# Flory exponent: why does a self-avoiding chain have ν = 1/2 above four dimensions?

## Question

For a self-avoiding chain of $N$ steps of length $b$ in $d$ dimensions I minimise

$$\frac{F}{kT}=\frac{R^2}{Nb^2}+\frac{vN^2}{R^d},\qquad v>0 .$$

Setting the derivative to zero gives $R^{d+2}=\tfrac d2\,v\,b^2N^3$, so $R\propto N^{3/(d+2)}$. I get this for every $d>0$. Above $d=4$ the exponent is then smaller than $1/2$, yet the stated result there is $\nu=1/2$. Where does that come from? What changes if a three-body term $wN^3/R^{2d}$ acts in place of the pair term? And what does the argument say about the self-avoiding walk on the simple cubic lattice, where I am to compare 0.6 with a given exponent of 0.5876?

## Answer

Your two terms lack the entropy that resists compression. With $v=0$ they put the minimum at $R=0$, although an ideal walk has the root-mean-square size $N^{1/2}b$. The problems below restore the missing term and then follow the consequences.

**Conventions.** $F/kT$ is minus the logarithm of the statistical weight of size $R$, up to terms independent of $R$. The exponent $\nu$ is defined by $R\propto N^\nu$ for $N\to\infty$ at fixed $b$, $v$ and $w$. I take $d\ge 1$.

### Problem 1: the ideal walk

*A walk on the hypercubic lattice of spacing $b$ takes $N$ independent steps, each in one of the $2d$ lattice directions with equal probability. Find $F/kT$ as a function of the end-to-end distance $R$ for large $N$.*

**Solution.** One step has zero mean. It lies along a given axis with probability $1/d$, so each component has variance $b^2/d$, and different components are uncorrelated. Over $N$ steps the variances add to $Nb^2/d$ per component. By the central limit theorem, the end-to-end vector divided by $N^{1/2}b$ tends to a Gaussian variable, with density

$$\rho(R)\propto \exp\!\left(-\frac{dR^2}{2Nb^2}\right).$$

The model keeps this form for every $R$.

The shell between $R$ and $R+dR$ has a volume proportional to $R^{d-1}dR=R^d\,d(\ln R)$. I define the size of the chain as the most probable value on the scale of $\ln R$. The weight is then $R^d\rho(R)$, and

$$\frac{F_0}{kT}=\frac{d}{2}\frac{R^2}{Nb^2}-d\ln R .$$

Its derivative with respect to $\ln R$ is $dR^2/(Nb^2)-d$, which vanishes at $R=N^{1/2}b$. The logarithm is the term missing from your expression: it makes small sizes improbable.

### Problem 2: the price of avoiding oneself

*Replace the $N+1$ sites of the walk by sites placed independently and uniformly in a box of side $R$, which holds $M=(R/b)^d$ cells. Find the probability $P$ that no two share a cell, and read off the pair and three-body terms.*

**Solution.** Place the sites one after another. When $k$ cells are occupied, the next site finds a free one with probability $1-k/M$. Therefore

$$P=\prod_{k=1}^{N}\left(1-\frac kM\right),\qquad -\ln P=\sum_{k=1}^{N}\left(\frac kM+\frac{k^2}{2M^2}+\dots\right)\quad (N<M).$$

The sums of $k$ and $k^2$ give

$$-\ln P=\frac{N(N+1)}{2M}+\frac{N(N+1)(2N+1)}{12M^2}+\dots$$

For large $N$ the leading parts of these two terms are $N^2/(2M)$ and $N^3/(6M^2)$. With $M=(R/b)^d$ they become

$$\frac{vN^2}{R^d}+\frac{wN^3}{R^{2d}},\qquad v=\frac{b^d}{2},\quad w=\frac{b^{2d}}{6}.$$

The term of order $j$ is at most $N(N/M)^j/j$. Divided by the pair term $N^2/(2M)$, this is $(2/j)(N/M)^{j-1}$. All terms beyond the pair term are therefore small compared with it when $N/M\to0$. Problem 4 checks this condition.

This is the mean-field step: the connectivity of the chain enters through Problem 1 and is ignored in $P$.

### Problem 3: one equation for the swelling

*Add the pair term to $F_0$. Write $R=\alpha N^{1/2}b$ and find the equation for the swelling factor $\alpha$.*

**Solution.** Up to a constant,

$$\frac{F}{kT}=\frac d2\alpha^2-d\ln\alpha+\frac{u}{\alpha^d},\qquad u=\frac{v}{b^d}\,N^{(4-d)/2}.$$

The derivative is

$$\frac{d}{d\alpha}\frac{F}{kT}=d\,\alpha^{-d-1}\left(\alpha^{d+2}-\alpha^d-u\right),$$

so the stationary size obeys

$$\boxed{\alpha^{d+2}-\alpha^{d}=u}$$

The left side equals $\alpha^d(\alpha^2-1)$. It is negative for $\alpha<1$, and for $\alpha>1$ it rises from zero without bound. For $u>0$ there is thus one solution, and it has $\alpha>1$. The derivative of $F$ changes there from negative to positive, so the solution is a minimum.

### Problem 4: the exponent in each dimension

*Find $\nu$ from the boxed equation for $N\to\infty$.*

**Solution.** The dimension enters through the power of $N$ in $u$.

- **$d<4$.** Here $u\to\infty$, hence $\alpha\to\infty$, and $\alpha^d$ drops out against $\alpha^{d+2}$. This leaves $\alpha\simeq u^{1/(d+2)}$ and
$$\nu=\frac12+\frac{4-d}{2(d+2)}=\frac{3}{d+2}.$$
- **$d=4$.** Here $u=v/b^4$ does not depend on $N$. Neither does $\alpha$, so $\nu=1/2$ with a prefactor larger than that of the ideal walk.
- **$d>4$.** Here $u\to0$, hence $\alpha\to1$ and $\nu=1/2$.

Four is the upper critical dimension of the pair term: at and above it, the repulsion leaves the ideal exponent unchanged.

This also shows what went wrong in your minimisation. With the stretching coefficient $d/2$ from Problem 1, your two terms balance at $\alpha=u^{1/(d+2)}$. (The coefficient affects the prefactor of $R$ and leaves the exponent as you found it.) For $d>4$ this value tends to zero, which describes a chain compressed far below its ideal size. At that point the full derivative is $-d/\alpha$, from the logarithm. It is negative, so $F$ still falls as the chain expands, and the minimum lies at larger $R$.

The swelling factor $\alpha$ is plotted against $N$ for $v=b^d/2$, once from the boxed equation (full) and once from your two terms with the stretching coefficient $d/2$. For $d=3$ the two curves approach each other as the chain swells. For $d=5$ they separate: the full solution settles at $\alpha=1$, while the two-term value keeps falling; the constant full solution for $d=4$ marks the border between growth and decay.

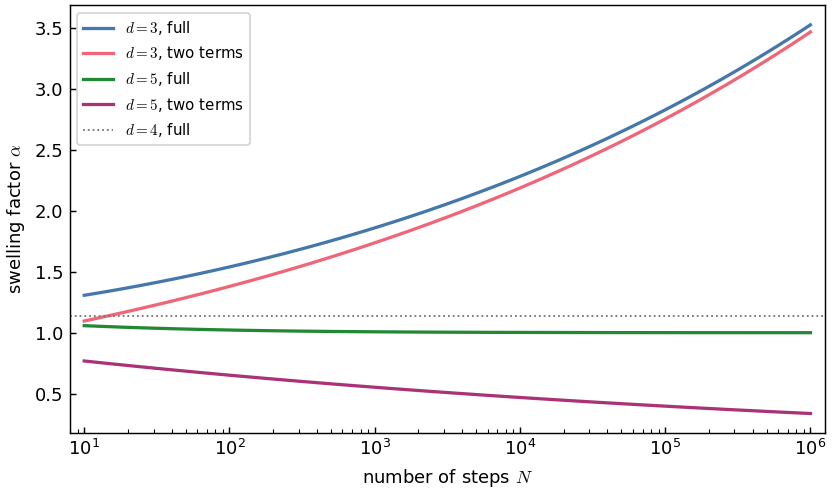

**Check of the condition from Problem 2.** The filling varies as $N/M\propto N^{1-d\nu}$. For $d\le4$ the power is $1-3d/(d+2)=-2(d-1)/(d+2)$, and for $d\ge4$ it is $1-d/2$. Both are negative when $d>1$, so keeping the pair term alone is consistent there. At $d=1$ the filling does not vanish, and the value $\nu=1$ belongs to the model with the pair term alone.

### Problem 5: three-body repulsion alone

*Let an attraction between the sites cancel the pair term, so that $v=0$, and keep $w>0$. Find $\nu$ and the upper critical dimension.*

**Solution.** The same substitution gives

$$\frac{F}{kT}=\frac d2\alpha^2-d\ln\alpha+\frac{t}{\alpha^{2d}},\qquad t=\frac{w}{b^{2d}}\,N^{3-d},$$

and the minimum obeys

$$\alpha^{2d+2}-\alpha^{2d}=2t .$$

For $d<3$ the coupling $t$ grows with $N$, so that $\alpha\simeq(2t)^{1/(2d+2)}$ and

$$\nu=\frac12+\frac{3-d}{2(d+1)}=\frac{2}{d+1}.$$

At $d=3$ both $t$ and $\alpha$ are independent of $N$. For $d>3$, $t\to0$ and $\alpha\to1$. In both cases $\nu=1/2$, and the upper critical dimension is 3.

### Problem 6: the simple cubic lattice

*Apply the pair-term model to the self-avoiding walk on the simple cubic lattice. Find its size and its local exponent $\nu_N=d\ln R/d\ln N$ at finite $N$, and compare with the given exponent $\nu_s=$* 0.5876*.*

**Solution.** With $d=3$ and $v=b^3/2$ from Problem 2, the coupling is $u=N^{1/2}/2$, and

$$\alpha^5-\alpha^3=\tfrac12N^{1/2}.$$

Taking the logarithm of both sides and differentiating with respect to $\ln N$ gives

$$\frac{5\alpha^2-3}{\alpha^2-1}\,\frac{d\ln\alpha}{d\ln N}=\frac12 .$$

Since $R=\alpha N^{1/2}b$,

$$\nu_N=\frac12+\frac{\alpha^2-1}{2(5\alpha^2-3)}=\frac{3\alpha^2-2}{5\alpha^2-3}.$$

The derivative of this fraction with respect to $\alpha^2$ is $1/(5\alpha^2-3)^2>0$. The local exponent therefore rises steadily with $N$ and approaches $3/5$ from below:

| $N$ | $\alpha$ | $R/b$ | $\nu_N$ |
|---|---|---|---|
| 100 | 1.54 | 15.4 | 0.5774 |
| 10000 | 2.28 | 228 | 0.5913 |
| 1000000 | 3.52 | 3520 | 0.5966 |

The given exponent lies between the first two entries of the last column. To find where the model passes it, set $\nu_N=\nu_s$ and solve:

$$\alpha^2=\frac{2-3\nu_s}{3-5\nu_s},\qquad N=4\alpha^6(\alpha^2-1)^2 .$$

This gives $\alpha^2=$ 3.83 and $N\approx$ 1790. For longer walks the model's local exponent is larger than $\nu_s$. The agreement at this length is thus a crossing, and the limiting exponents remain different.

The limiting value 0.6 exceeds 0.5876 by 2.1 percent. The effect on the size grows with the range of $N$. If both power laws start from the same size and $N$ increases by a factor $\lambda$, the ratio of the predicted sizes is $\lambda^{3/5-\nu_s}$. For $\lambda=$ 10000:

- the Flory law enlarges $R$ by a factor of 251;
- the given exponent enlarges it by a factor of 224;
- the Flory size is larger by 12 percent.

The two sizes differ by a factor of 2 once $\lambda=2^{1/(3/5-\nu_s)}\approx$ 1.9 × 10²⁴.